\section*{Face-dependent oxide thickness in a silicon carbide trench: solution key}

\subsection*{Problem}

A silicon carbide trench is oxidised in dry oxygen at 1150~$^\circ$C. Face 1 is the a-face sidewall and face 2 is the Si-face trench bottom. Each face is treated as a plane, so that diffusion is one-dimensional and the corners are left out. Both faces start without oxide. The overall reaction is
\begin{equation}
\mathrm{SiC}+\tfrac32\,\mathrm{O_2}\rightarrow \mathrm{SiO_2}+\mathrm{CO}.
\end{equation}

The model has two resistances in series on each face: diffusion of O$_2$ through the oxide and a first-order reaction at the oxide--carbide interface. The premises are as follows.
\begin{itemize}
\item The O$_2$ concentration at the outer oxide surface is $C^*$ on both faces.
\item The diffusion coefficient $D$ of O$_2$ and the density $n$ of SiO$_2$ formula units are the same in both oxides.
\item The O$_2$ flux is uniform across the oxide at each thickness.
\item CO leaves without slowing the reaction, and the reverse reaction is left out.
\item The interface rate constants are $k_1$ and $k_2$, with $k_1>k_2$. All parameters are constant in time.
\end{itemize}

The assumed parameters of this model are $D=$ 4 × 10⁻⁹~cm$^2$/s, $C^*=$ 5 × 10¹⁶~cm$^{-3}$, $n=$ 2.2 × 10²²~cm$^{-3}$, $k_1=$ 8 × 10⁻⁴~cm/s and $k_2=$ 2 × 10⁻⁴~cm/s. All thicknesses and times computed below are therefore results of the model.

Find (a) the growth law, (b) the thickness ratio, (c) the thickness difference and (d) their numerical values. In (e), compare the model with the general statement for two faces that share the parabolic constant $B$ but differ in $A$.

\subsection*{(a) Growth law [4 marks]}

Let $x$ be the oxide thickness on one face, $k$ its rate constant and $C_i$ the O$_2$ concentration at the interface. The diffusive flux equals the flux consumed by the reaction:
\begin{equation}
F=\frac{D(C^*-C_i)}{x}=kC_i .
\end{equation}
Solving for $C_i$ gives
\begin{equation}
C_i=\frac{D\,C^*}{D+kx},\qquad
F=\frac{C^*}{x/D+1/k}.
\end{equation}
One SiO$_2$ formula unit consumes $3/2$ molecules of O$_2$. A unit volume of new oxide therefore consumes $N=3n/2$ molecules, and $dx/dt=F/N$. With the definitions
\begin{equation}
A=\frac{2D}{k},\qquad B=\frac{2DC^*}{N},
\end{equation}
the growth rate becomes
\begin{equation}
\frac{dx}{dt}=\frac{B}{A+2x}.
\end{equation}
The rate constant enters $A$ and does not enter $B$. The two faces therefore share $B$, and $k_1>k_2$ means $A_1<A_2$. Integration from $x=0$ at $t=0$ gives
\begin{equation}
x^2+Ax=Bt .
\end{equation}
The positive root for face $j$ is
\begin{equation}
x_j=S_j-\frac{A_j}{2},\qquad S_j=\sqrt{\frac{A_j^2}{4}+Bt}.
\end{equation}

\subsection*{(b) Thickness ratio [4 marks]}

Since $S_j^2-A_j^2/4=Bt$, the root can also be written as
\begin{equation}
x_j=\frac{Bt}{S_j+A_j/2}.
\end{equation}
The common factor $Bt$ cancels from the ratio:
\begin{equation}
r=\frac{x_1}{x_2}=\frac{S_2+A_2/2}{S_1+A_1/2}.
\end{equation}
For $t\to0$, $S_j\to A_j/2$. For $t\to\infty$, $S_j/\sqrt{Bt}\to1$. Hence
\begin{equation}
\lim_{t\to0}r=\frac{A_2}{A_1}=\frac{B/A_1}{B/A_2}=\frac{k_1}{k_2},
\qquad \lim_{t\to\infty}r=1 .
\end{equation}
The initial ratio is thus the ratio of the linear rate constants $B/A$.

To show that $r$ falls throughout, use $x_j(A_j+2x_j)=x_j^2+Bt$, which follows from the integrated growth law. Then
\begin{equation}
\frac{d\ln r}{dt}=\frac{B}{x_1^2+Bt}-\frac{B}{x_2^2+Bt}.
\end{equation}
Because $A_1<A_2$ gives $S_1+A_1/2<S_2+A_2/2$, we have $x_1>x_2$ for every $t>0$. The derivative is negative, and $r$ decreases monotonically from $A_2/A_1$ to 1.

\subsection*{(c) Thickness difference [4 marks]}

Let $\Delta=x_1-x_2$. Subtracting the two roots and using $S_2^2-S_1^2=(A_2^2-A_1^2)/4$ gives
\begin{equation}
\Delta=\frac{A_2-A_1}{2}-\frac{A_2^2-A_1^2}{4(S_1+S_2)} .
\end{equation}
The second term vanishes as $t\to\infty$, so
\begin{equation}
\Delta_\infty=\frac{A_2-A_1}{2}=D\left(\frac1{k_2}-\frac1{k_1}\right).
\end{equation}
The sum $S_1+S_2$ increases with time. The difference therefore rises monotonically from zero and approaches $\Delta_\infty$ from below. The ratio tends to 1 because a bounded difference is divided by a thickness that grows without bound. From $r-1=\Delta/x_2$ and $x_2/\sqrt{Bt}\to1$ follows
\begin{equation}
\lim_{t\to\infty}\sqrt{Bt}\,(r-1)=\Delta_\infty .
\end{equation}

The time $t_{1/2}$ at which $\Delta=\Delta_\infty/2$ also has a closed form. At that time
\begin{equation}
S_2-S_1=\frac{A_2-A_1}{4},\qquad S_2+S_1=A_2+A_1 .
\end{equation}
The second relation is the difference of squares divided by the first. Solving for $S_1$ and $S_2$ and subtracting $A_j/2$ gives
\begin{equation}
x_1=\frac{A_1+3A_2}{8},\qquad x_2=\frac{3A_1+A_2}{8}.
\end{equation}
Inserting $x_2$ into $t=x_2(x_2+A_2)/B$ yields
\begin{equation}
t_{1/2}=\frac{3(3A_1+A_2)(A_1+3A_2)}{64B}.
\end{equation}

\subsection*{(d) Numerical values [4 marks]}

The assumed parameters give $A_1=$ 100~nm for the sidewall, $A_2=$ 400~nm for the bottom and a common $B=$ 1.21~nm$^2$/s. The linear rate constants are $B/A_1=$ 0.0121~nm/s and $B/A_2=$ 0.00303~nm/s. The closed forms then give the following values.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$t$ (s) & $x_1$ (nm) & $x_2$ (nm) & $r$ & $\Delta$ (nm)\\
\hline
100 & 1.20 & 0.303 & 3.96 & 0.895\\
1000 & 10.9 & 3.01 & 3.63 & 7.92\\
10000 & 70.9 & 28.3 & 2.51 & 42.6\\
100000 & 302 & 202 & 1.50 & 100\\
1000000 & 1050 & 919 & 1.14 & 133\\
\hline
\end{tabular}
\end{center}

Down the table the ratio falls and the difference rises. Their limits are $A_2/A_1=$ 4 for the ratio at short times and $\Delta_\infty=$ 150~nm for the difference at long times. Half of the final difference is reached at $t_{1/2}=$ 3.52 × 10⁴~s, when the sidewall carries 162~nm and the bottom 87.5~nm. The ratio at that time is 1.86.

Over what range of oxidation times does the ratio leave its initial value and the difference approach its final one? The plot shows $r$ and $\Delta/\Delta_\infty$ against time for fixed $A_1=$ 100~nm, $A_2=$ 400~nm and $B=$ 1.21~nm$^2$/s. Most of both changes falls between 1000~s and 1000000~s, and at longer times the two curves close in on 1, the ratio from above and the scaled difference from below.

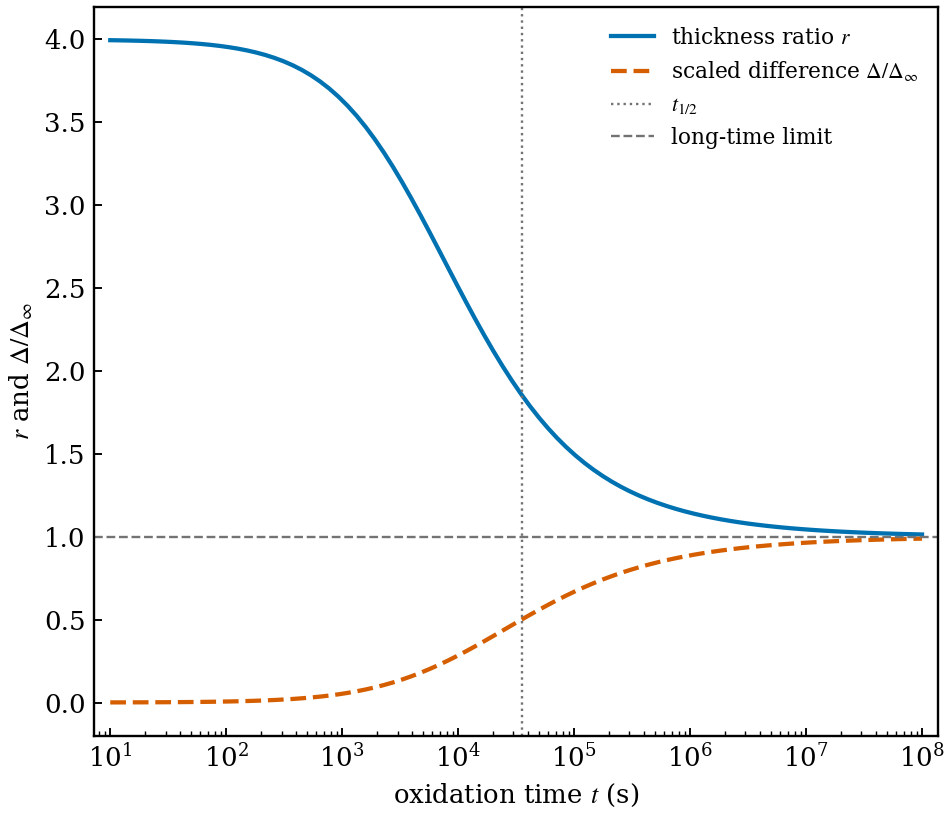

For a prescribed bottom thickness $x_2$, equal oxidation times give
\begin{equation}
x_1=\sqrt{\frac{A_1^2}{4}+x_2(x_2+A_2)}-\frac{A_1}{2}.
\end{equation}
The constant $B$ has cancelled: it sets the time and leaves the relation between the two thicknesses unchanged. A bottom oxide of 50~nm takes 1.86 × 10⁴~s and is accompanied by a sidewall oxide of 108~nm, a ratio of 2.16.

\subsection*{(e) Comparison with the general statement [4 marks]}

The general statement concerns two faces that obey $dx/dt=B/(A+2x)$ from $x=0$, with any common $B>0$ and any $A_2>A_1>0$. It says that the thickness ratio falls from $A_2/A_1$ to 1 while the difference tends to $(A_2-A_1)/2$.

\textbf{The model covers every such case.} For given $A_1$, $A_2$ and $B$, choose any $D>0$ and set
\begin{equation}
k_j=\frac{2D}{A_j},\qquad \frac{C^*}{N}=\frac{B}{2D}.
\end{equation}
The model then has the prescribed growth laws. Its limits translate as follows.

\begin{center}
\begin{tabular}{llll}
\hline
Quantity & General & Model & Value\\
\hline
$r$ at $t\to0$ & $A_2/A_1$ & $k_1/k_2$ & 4\\
$r$ at $t\to\infty$ & $1$ & $1$ & 1\\
$\Delta$ at $t\to\infty$ & $(A_2-A_1)/2$ & $D(1/k_2-1/k_1)$ & 150~nm\\
\hline
\end{tabular}
\end{center}

\textbf{Neither resistance can be dropped.} With diffusion alone, $1/k_j=0$ and both values of $A$ vanish. The thicknesses are then equal, with $r=1$ and $\Delta=0$ for every $t>0$. With reaction alone, $1/D=0$ and $x_j=k_jC^*t/N$. The ratio then stays at $k_1/k_2$, and the difference grows in proportion to time. Two series resistances per face are thus the smallest set of these elements that gives both limits.

\textbf{A further shared resistance changes one limit.} Let O$_2$ enter the oxide through a surface step with flux $h(C^*-C_0)$, where $C_0$ is the concentration just inside the oxide and $C^*$ now denotes its equilibrium value. The flux becomes
\begin{equation}
F=\frac{C^*}{1/h+x/D+1/k_j},
\end{equation}
so that $B$ is unchanged and
\begin{equation}
A_j'=2D\left(\frac1{k_j}+\frac1h\right).
\end{equation}
The added term cancels in $A_2'-A_1'$, and the final difference remains $\Delta_\infty$. The initial ratio is now
\begin{equation}
\frac{A_2'}{A_1'}=\frac{1/k_2+1/h}{1/k_1+1/h}.
\end{equation}
It lies between 1 and $k_1/k_2$, because the same positive amount is added to the numerator and the denominator of a fraction larger than 1. For an assumed $h=$ 10⁻³~cm/s it is 2.67, compared with 4 without the surface step.

\textbf{The common $B$ is essential.} If the faces had constants $B_1\ne B_2$, the roots would give $x_j/\sqrt t\to\sqrt{B_j}$. The ratio would tend to $\sqrt{B_1/B_2}$, and the magnitude of the difference would grow without bound.

\textbf{Final answer.} For a common $B$, zero initial oxide and $A_2>A_1>0$,
\begin{equation}
\frac{x_1}{x_2}:\ \frac{A_2}{A_1}\longrightarrow1,
\qquad
x_1-x_2:\ 0\longrightarrow\frac{A_2-A_1}{2}
\qquad (t:\ 0\to\infty),
\end{equation}
and both changes are monotonic.